# The energy window of admittance spectroscopy in a wide-gap semiconductor

## The model: one trap level

Place $N_t$ identical, independent traps per unit area at an oxide–semiconductor interface. Each trap is empty or holds one electron, with degeneracy factor 1. Its level $E$ lies at a depth $\Delta=E_c-E$ below the conduction-band edge. The gate bias sets the depth of the Fermi level at the interface, $\Delta_F=E_c-E_F$. We write $q$ for the elementary charge and $kT$ for the thermal energy.

The results hold under these premises:

- The traps exchange electrons with the conduction band by thermal capture and emission. The model contains no holes and no tunnelling.
- The capture coefficient is $c_n=\sigma v_{th}$, where $v_{th}$ is the thermal velocity. The cross-section $\sigma$ is independent of depth and temperature.
- The surface potential $\psi$ is laterally uniform, and a positive change $\delta\psi$ lowers $E_c$ relative to $E_F$.
- The surface electron density follows $\psi$ without delay and obeys Boltzmann statistics, $n=N_c\,e^{-\Delta_F/kT}$, with $N_c$ the effective density of states.
- The test signal is treated to first order in $q\,\delta\psi/kT$.

The occupancy $f$ of the level obeys one rate equation, with emission rate $e_n$:

$$\frac{df}{dt}=c_n n\,(1-f)-e_n f .$$

At the steady density $n_0$ the occupancy is $f_0=c_nn_0/(c_nn_0+e_n)$. In equilibrium this must equal the Fermi function $1/[1+e^{(\Delta_F-\Delta)/kT}]$, which fixes the emission rate:

$$e_n=\nu\,e^{-\Delta/kT},\qquad \nu\equiv\sigma v_{th}N_c . \tag{1}$$

## The admittance of the level

Apply a signal $\delta\psi\,e^{i\omega t}$. The density changes by $\delta n=n_0\,q\,\delta\psi/kT$, and the linearised rate equation is

$$i\omega\,\delta f=c_nn_0(1-f_0)\frac{q\,\delta\psi}{kT}-\frac{\delta f}{\tau},\qquad \frac1\tau=c_nn_0+e_n .$$

Capture and emission both contribute to the relaxation rate $1/\tau$. Since $c_nn_0\tau=f_0$, the solution is

$$\delta f=\frac{f_0(1-f_0)}{1+i\omega\tau}\,\frac{q\,\delta\psi}{kT}.$$

Define the trap admittance per unit area as $Y=i\omega qN_t\,\delta f/\delta\psi=G_p+i\omega C_p$. It refers to the surface potential, so it excludes the series oxide capacitance. Its real part gives the loss signal:

$$\frac{G_p}{\omega}=\frac{q^2N_t}{kT}\,L,\qquad L=f_0(1-f_0)\,\frac{\omega\tau}{1+\omega^2\tau^2}. \tag{2}$$

## The depth selected by one frequency

Measure both rates in units of the angular frequency: $x=c_nn_0/\omega$, $y=e_n/\omega$ and $u=x+y=1/\omega\tau$. Then

$$L=\frac{xy}{u^2}\cdot\frac{u}{1+u^2}.$$

The first factor reaches its maximum of 1/4 at $x=y$, where the Fermi level coincides with the trap level. The second reaches its maximum of 1/2 at $u=1$, where $\omega\tau=1$. The largest loss is therefore $L=1/8$, at $x=y=1/2$. This means $\omega=2e_n$, and by (1) the level that responds most strongly at $\omega$ has the depth

$$\Delta_\omega=kT\ln\frac{2\nu}{\omega}. \tag{3}$$

Call a level *observable* if its maximum of $L$ over bias and frequency falls within the measured range $\omega_1\le\omega\le\omega_2$. The lowest frequency sets the deep edge of the observable window, and the highest sets the shallow edge. Their difference is

$$\Delta_{\omega_1}-\Delta_{\omega_2}=kT\ln\frac{\omega_2}{\omega_1}. \tag{4}$$

The cross-section, the band parameters and the band gap are all absent from this width.

Bias cannot restore the signal of a level far outside the window. Because $x<u$, we have $L<y$. Because $xy/u^2\le1/4$ and $u/(1+u^2)<1/u<1/y$, we also have $L<1/(4y)$. Equations (1) and (3) give $y=\tfrac12e^{(\Delta_\omega-\Delta)/kT}$, so the two bounds combine into

$$\frac{L}{1/8}<4\,e^{-|\Delta-\Delta_\omega|/kT} \tag{5}$$

at every bias.

## Numbers for a model of 4H-SiC

Take $T_0$ = 300 K and a frequency range $\omega/2\pi$ from 1 kHz to 1 MHz. The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016, temperature not stated). The remaining parameters are assumed, so the energies and temperatures below are those of the model:

- $\sigma$ = 10⁻¹⁵ cm²
- $v_{th}$ = 2 × 10⁷ cm/s at $T_0$
- $N_c$ = 2 × 10¹⁹ cm⁻³ at $T_0$
- $N_t$ = 10¹⁰ cm⁻²

These give a prefactor $\nu_0=\nu(T_0)$ of 4.00 × 10¹¹ s⁻¹ and a peak loss $q^2N_t/8kT_0$ of 7.75 nF/cm².

By (3), the window runs from 0.304 eV to 0.482 eV below the band edge. Its width is 179 meV, or 5.5 % of the gap. Each added decade of frequency widens it by $kT_0\ln10$ = 59.5 meV. A tenfold larger cross-section moves both edges deeper by that same amount and leaves the width unchanged.

For a level at 1.0 eV, inequality (5) limits the loss to less than 8.1 × 10⁻⁹ of the peak value, at any bias and any frequency in the range.

## Comparison with the general statement

The general rule for admittance methods assigns to each frequency the depth at which $e_n=\omega$, namely $\Delta=kT\ln(\nu/\omega)$. This rule and (3) share the form

$$\Delta=kT\ln\frac{a\nu}{\omega}, \tag{6}$$

with $a=1$ for the rule and $a=2$ for the single level. The factor 2 arises because capture and emission contribute equally to $1/\tau$ at the peak.

A continuum of levels has the same form. Take a density $D_{it}$ per unit area and energy, constant over all depths, and replace $N_t$ in (2) by $D_{it}\,d\Delta$. At fixed bias, $df_0=f_0(1-f_0)\,d\Delta/kT$ and $\omega\tau=sf_0$, where $s=\omega/c_nn_0$. Summing over the levels gives

$$\frac{G_p}{\omega}=q^2D_{it}\int_0^1\frac{sf_0}{1+s^2f_0^2}\,df_0=q^2D_{it}\,\frac{\ln(1+s^2)}{2s}.$$

This peaks where $\ln(1+s^2)=2s^2/(1+s^2)$, at $s$ = 1.980. Since $c_nn_0=\nu e^{-\Delta_F/kT}$, the Fermi-level depth at the peak obeys (6) with $a$ equal to this root.

| Criterion | $a$ | Shallow edge (eV) | Deep edge (eV) | Width (meV) |
|---|---|---|---|---|
| Rule $e_n=\omega$ | 1 | 0.2860 | 0.4645 | 179 |
| Single level | 2 | 0.3039 | 0.4825 | 179 |
| Continuum | 1.980 | 0.3036 | 0.4822 | 179 |

The single-level window lies deeper than that of the rule by $kT_0\ln2$ = 17.9 meV, and it differs from the continuum window by 0.26 meV.

The widths agree because of a scaling property. Multiplying $\omega$ by a factor $r$ while reducing $\Delta$ and $\Delta_F$ by $kT\ln r$ leaves $x$ and $y$ unchanged. Each criterion in the table assigns a single depth to each frequency by fixing one of these ratios: $y=1/a$ for the level depth in the first two rows, and $x=1/a$ for the Fermi-level depth in the third. All three therefore give the width (4).

## The temperature needed to reach a given depth

A level enters the window when the deep edge reaches it. By (3), this happens at

$$T=\frac{\Delta}{k\ln[2\nu(T)/\omega_1]}. \tag{7}$$

Setting $a=1$ and holding $\nu$ at $\nu_0$ gives the estimate $T_{est}=\Delta/[k\ln(\nu_0/\omega_1)]$.

To solve (7) itself, take $\Delta$ independent of temperature and a parabolic band with constant mass. Then $v_{th}\propto T^{1/2}$ and $N_c\propto T^{3/2}$, so $\nu=\nu_0(T/T_0)^2$. With $T_*=T_0\sqrt{\omega_1/2\nu_0}$, equation (7) becomes $\Delta=2kT\ln(T/T_*)$. Substituting $z=\ln(T/T_*)$ gives $ze^z=\Delta/2kT_*$, and hence

$$T=\frac{\Delta}{2k\,W(\Delta/2kT_*)}, \tag{8}$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=$ its argument.

The table lists this temperature and the shallow edge of the window there. It also gives the frequency $\omega/2\pi=e_n/\pi$ that would reach the same depth without heating.

| Depth (eV) | Frequency at $T_0$ (Hz) | $T_{est}$ (K) | $T$ from (8) (K) | Shallow edge at $T$ (eV) |
|---|---|---|---|---|
| 0.6 | 11 | 387 | 365 | 0.383 |
| 0.8 | 0.0046 | 517 | 474 | 0.518 |
| 1.0 | 2.0 × 10⁻⁶ | 646 | 581 | 0.654 |
| 1.2 | 8.8 × 10⁻¹⁰ | 775 | 685 | 0.792 |

The estimate exceeds the solution of (8) in each row, because $2\nu(T)>\nu_0$ enlarges the logarithm in (7). At 1.0 eV the excess is 11 %.

Heating moves the shallow edge deeper as well. Measurements at $T_0$ and 581 K leave the depths between 0.482 eV and 0.654 eV outside both windows. The windows at $T_0$ and at the four tabulated temperatures overlap in sequence, and together they cover the depths from 0.304 eV to 1.2 eV.

Which depths are observable at a given temperature? They lie between the two curves of the plot, which shows the edges (3) against $T$ for $\nu=\nu_0(T/T_0)^2$ and the fixed range $\omega/2\pi$ from 1 kHz to 1 MHz. The window widens in proportion to $T$ but also moves deeper, so that at 581 K, where its deep edge reaches 1.0 eV, it no longer contains any level observable at $T_0$.

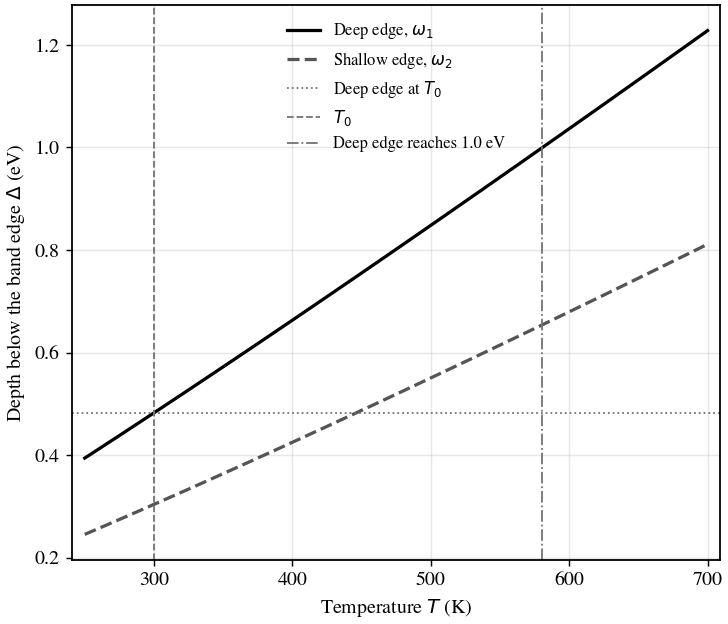

